# Choosing the mass for the highest on-current

You chose $m = 0.02\,m_0$ for your 0.5 nm oxide because the velocity $v$ in panel (b) is highest there. But current per width is $I/W = q\,n_+v$, with $q$ the carrier charge, so the density $n_+$ counts equally.

Follow the blue curves from $0.02\,m_0$ to $0.1\,m_0$. Velocity falls by a factor of about 2.6, while density rises by about 3.7. The current therefore gains a factor of $3.7/2.6 \approx 1.4$.

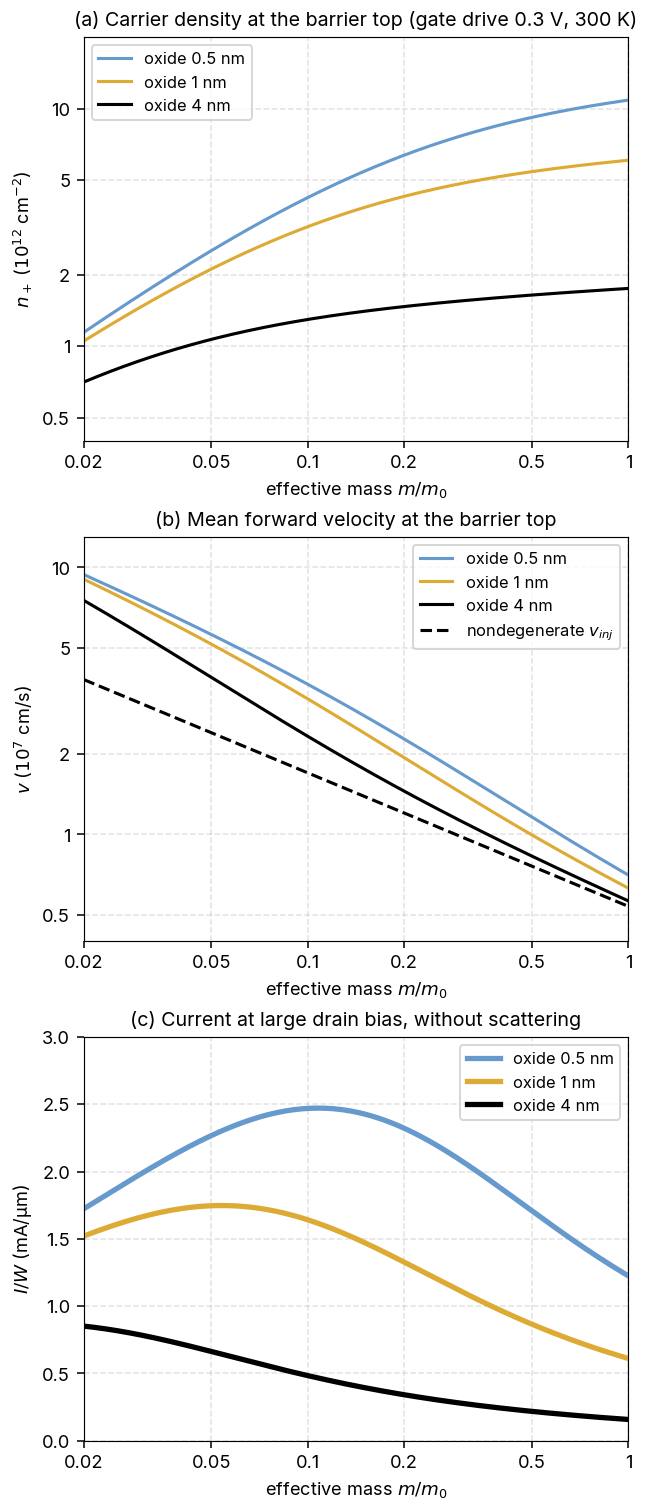

## What to choose

Take the mass beneath the blue maximum in panel (c). The top is broad: anywhere between the gridlines at 0.05 and 0.2 costs you less than a tenth of the peak current.

Don't carry that mass over to another oxide; compare where the yellow curve peaks. A thin oxide can induce much more charge, provided the channel has enough states to hold it, and a heavier mass supplies them. The 4 nm oxide induces less charge per volt, so the same mass increase raises density only about 1.8-fold, while velocity falls about 3.2-fold. There, the lightest mass drawn wins.

These choices hold for a 0.3 V gate drive in a model with one parabolic band, no scattering and no tunnelling. In very short channels, tunnelling leakage can favour a heavier mass.